# How good a spin sink is a transparent contact?

A non-local spin valve has two ferromagnetic contacts, F1 and F2, on a nonmagnetic wire N, at $x=0$ and $x=d$. A current $I$ enters through F1 and leaves through the left end of the wire. The voltage $V$ is read between the interior of F2 and the right end of the wire. With $\Delta R$ the difference of $V/I$ between parallel and antiparallel magnetisations, the result for strongly absorbing contacts is

$$\Delta R_0=\frac{2p^2}{(1-p^2)^2}\,\frac{R_F^2}{R_N}\,\frac{1}{\sinh(d/L_N)},\qquad R_F=\frac{\rho_F L_F}{A_J},\quad R_N=\frac{\rho_N L_N}{A}.$$

Here $\rho$ is resistivity, $L$ spin diffusion length, $A$ the wire cross-section, $A_J$ the contact area and $p$ the conductivity polarisation of the ferromagnet. The assumption under study is that the contacts are ideal spin sinks. **Before reading on, predict:** is $R_F\ll R_N$ enough to guarantee this at every $d$?

## Step 1: what a contact does to spin

Premises: linear diffusive transport, collinear magnetisations, identical contacts that are points along a long wire, ferromagnets much thicker than $L_F$, and interfaces with neither resistance nor spin flips.

Write the electrochemical potentials as voltages $\mu_\uparrow,\mu_\downarrow$, with $j_\sigma=-\sigma_\sigma\nabla\mu_\sigma$ and $s=\mu_\uparrow-\mu_\downarrow$. Spin current means $I_\uparrow-I_\downarrow$, in amperes. In F1 the conductivities are $(1\pm p)/(2\rho_F)$, so along the normal $z$ pointing into the wire

$$j_\uparrow-j_\downarrow=p\,j-\frac{1-p^2}{2\rho_F}\frac{ds}{dz}.$$

Inside the ferromagnet $s$ decays over $L_F$ away from the interface. The spin currents entering the wire are therefore

$$I_{s1}=pI-g s_1,\qquad I_{s2}=-g s_2,\qquad g=\frac{1-p^2}{2R_F}.$$

The terms in $g$ are spin absorption: each contact drains the accumulation beneath it.

**Predict:** what accumulation does a spin current $I_s$, injected at one point, create in the bare wire?

It spreads both ways as $s=s_0e^{-|x|/L_N}$. Each side carries $s_0/(2R_N)$, so $s_0=R_N I_s$.

## Step 2: couple the two contacts

Let $\delta=d/L_N$, $\varepsilon=e^{-\delta}$, and compare the spin resistance $1/g$ of a contact with that of the wire:

$$r=\frac{1}{gR_N}=\frac{2R_F}{(1-p^2)R_N}.$$

Adding the two sources gives $s_1=R_N(I_{s1}+\varepsilon I_{s2})$ and $s_2=R_N(\varepsilon I_{s1}+I_{s2})$. Inserting the contact currents,

$$\left(1+\tfrac1r\right)s_1+\tfrac{\varepsilon}{r}s_2=pR_NI,\qquad \tfrac{\varepsilon}{r}s_1+\left(1+\tfrac1r\right)s_2=\varepsilon pR_NI,$$

whose solution at the detector is

$$s_2=pR_NI\,\frac{r^2\varepsilon}{(1+r)^2-\varepsilon^2}.$$

No charge current flows in F2, so $\tfrac{1+p}{2}\mu_\uparrow+\tfrac{1-p}{2}\mu_\downarrow$ is constant there. Relative to the mean potential of the wire, the detector reads $V=\pm p s_2/2$, with the plus sign for parallel magnetisations. Hence

$$\Delta R=p^2R_N\,\frac{r^2\varepsilon}{(1+r)^2-\varepsilon^2}.$$

## Step 3: find the assumption

**Predict:** which replacement in the last formula produces $\Delta R_0$?

It is $(1+r)^2-\varepsilon^2\to1-\varepsilon^2$. Since $1-\varepsilon^2=2\varepsilon\sinh\delta$, this gives $p^2R_Nr^2/(2\sinh\delta)$, which is $\Delta R_0$ once $r$ is written out.

The discarded terms are $2r+r^2$. They must be small compared with $1-\varepsilon^2$, and that quantity shrinks as the contacts approach each other. The ideal-sink condition is thus

$$2r+r^2\ll1-e^{-2d/L_N}.$$

This answers the opening question: $R_F\ll R_N$ does not suffice at every $d$.

## Step 4: derive the first correction

**Predict its sign.** The discarded terms enlarge the denominator, so the signal must fall. The ratio

$$\frac{\Delta R}{\Delta R_0}=\frac{1-\varepsilon^2}{(1+r)^2-\varepsilon^2}$$

expands at fixed $\delta$ as

$$\frac{\Delta R}{\Delta R_0}=1-r\,(1+\coth\delta)+\frac{3+\varepsilon^2}{(1-\varepsilon^2)^2}\,r^2+O(r^3).$$

The linear term is the first correction. The two contacts share it equally. The accumulation at the injector is

$$s_1=\frac{pI}{g}\,\frac{1+r-\varepsilon^2}{(1+r)^2-\varepsilon^2},$$

which falls below its ideal-sink value $pI/g$ by the fraction $r/(1-\varepsilon^2)$ to first order. The transfer ratio $s_2/s_1=\varepsilon r/(1+r-\varepsilon^2)$ falls by the same fraction. Together they give $2r/(1-\varepsilon^2)=r(1+\coth\delta)$.

## Step 5: put in the device

Take a model device with the Co/Cu layout, ferromagnetic contacts on a nonmagnetic wire, at $d=$ 200 nm. All its other parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $\rho_N$ | 3 × 10⁻⁸ Ω m |
| $L_N$ | 400 nm |
| $\rho_F$ | 10⁻⁷ Ω m |
| $L_F$ | 10 nm |
| $p$ | 0.4 |
| Wire width | 100 nm |
| Wire thickness | 50 nm |
| Contact length along the wire | 100 nm |

The contact spans the wire width. These values give $R_N=$ 2.40 Ω and $R_F=$ 0.100 Ω, hence $R_F/R_N=$ 0.0417 and $r=$ 0.0992.

**Predict:** will the correction be nearer to $R_F/R_N$ or several times larger?

| Quantity | Value |
|---|---|
| Ideal-sink signal $\Delta R_0$ | 3.63 mΩ |
| First correction, $-r(1+\coth\delta)$ | −31.4 % |
| Signal from the full formula | 2.73 mΩ |
| Full change relative to $\Delta R_0$ | −24.8 % |

The correction is 7.53 times $R_F/R_N$. The linear term overstates the loss; the quadratic term returns 8.30 % of $\Delta R_0$ and brings the expansion closer to the full formula.

## Step 6: test the $1/d$ law

**Predict:** does $\Delta R$ diverge as $d\to0$?

For $r\ll1$ and $\delta\ll1$ the denominator becomes $2(r+\delta)$, so

$$\Delta R\simeq\frac{p^2R_Nr^2}{2(r+d/L_N)}.$$

The $1/d$ law therefore needs the window $rL_N\ll d\ll L_N$. Below it, the signal levels off; in the point-contact equations its limit at $d=0$ is $p^2R_Nr/(2+r)$, which is finite.

The separation $d$ is varied in the plot of $\Delta R_0$ and $\Delta R$ for the model device, with $L_N=$ 400 nm, $R_N=$ 2.40 Ω, $r=$ 0.0992 and $p=$ 0.4 held fixed. As the contacts approach each other, the ideal-sink signal keeps rising, while the full signal bends away around $d=rL_N$ and levels off. Beyond $L_N$ both signals fall faster than $1/d$.

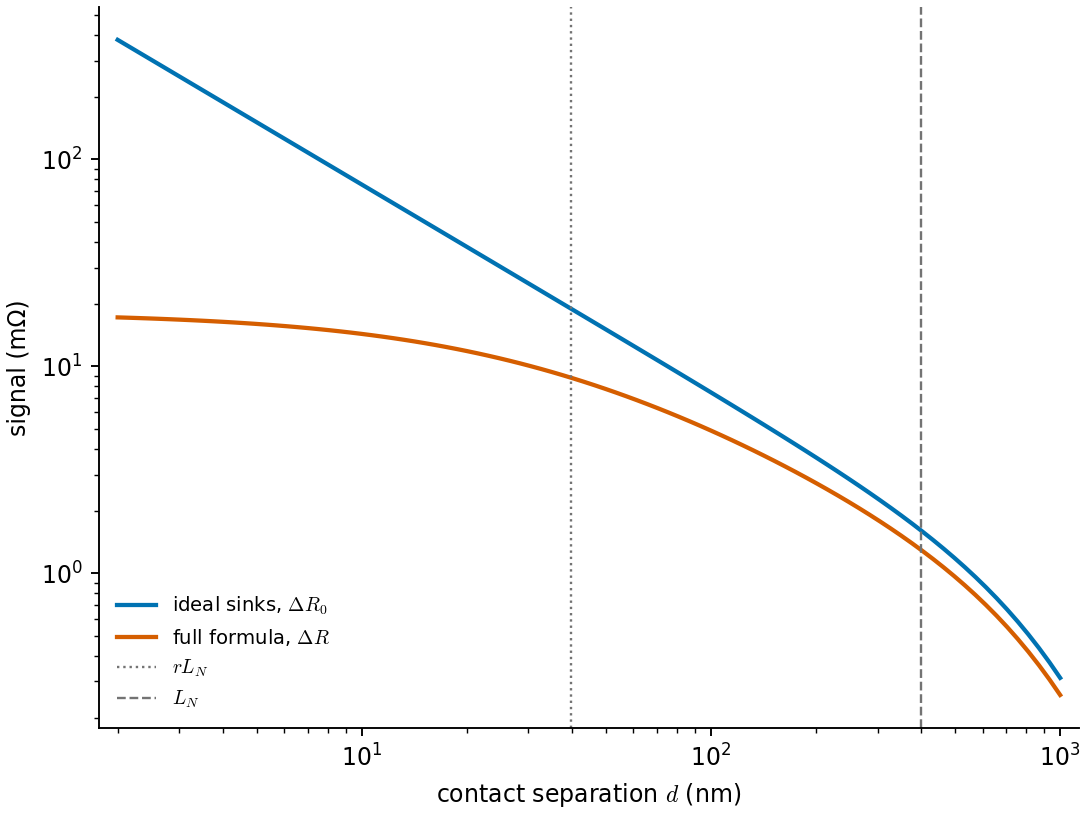

The lower edge of the window is set by

$$rL_N=\frac{2\rho_FL_F}{(1-p^2)\rho_N}\,\frac{A}{A_J},$$

which does not contain $L_N$. In the model device it is 39.7 nm. Lengthening $L_N$ at fixed resistivities and geometry leaves this edge where it is: a longer spin diffusion length in the wire does not make the contacts better sinks at small separation.